# Why a single reversed plane can survive

In a model ferroelectric, each atomic plane moves as a whole in a double well with minima at $\pm u_0$ and barrier $E_b$ per cell. One plane is reversed towards $-u_0$, while its two neighbours stay fixed at $+u_0$. The number $\kappa$ is the spring constant between planes divided by $a$, the size of the well's negative curvature at $u=0$.

**1. The teal line meets the black curve three times in (a). Which crossing holds a reversed plane?**

The leftmost. Just to its right, black lies above teal, so the well wins and drives the plane back left. Just to its left, the neighbours win and drive it right. At the middle crossing both pushes point away from balance.

**2. How much energy protects that plane? Use only panel (a).**

The barrier is the area enclosed between black and teal from the left crossing to the middle one. This lens is about 0.77 wide and 0.23 high. Treated as a parabolic arch, its area is $\tfrac23\times0.77\times0.23\approx0.12$. The unit of area is $au_0^2=4E_b$, giving roughly $0.5E_b$. Check it against the height difference between the two left dots on the teal curve in (b).

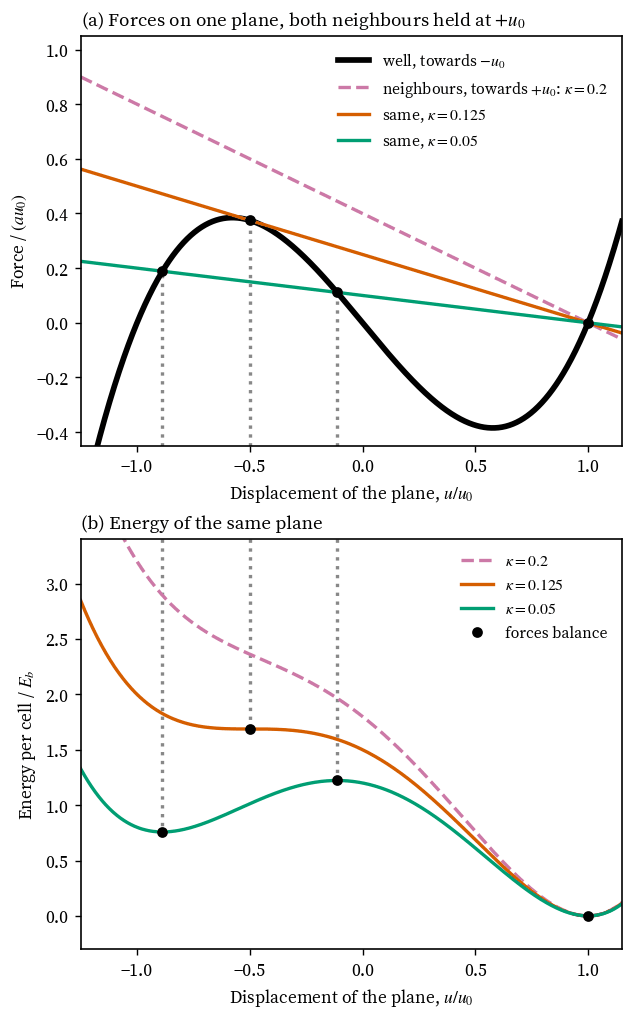

**3. The orange line marks the last hold on the reversed plane. Why does it touch black to the right of the crest, not at it?**

The neighbours' pull weakens as the plane approaches them. Past the crest the well's grip weakens too, but a balance stays stable as long as the pull falls faster. The hold is lost where the slopes match. Just before that limit, the plane rests stably where the well alone has negative curvature: the springs that pull it out also steady it.

**4. At $\kappa=0.13$, slightly above the orange value, could freeing the neighbours save the reversed plane?**

Yes. They shift towards it, the springs stretch less, and the pull drops. In a chain of 21 planes free to relax, the reversed state lasts until $\kappa\approx0.134$.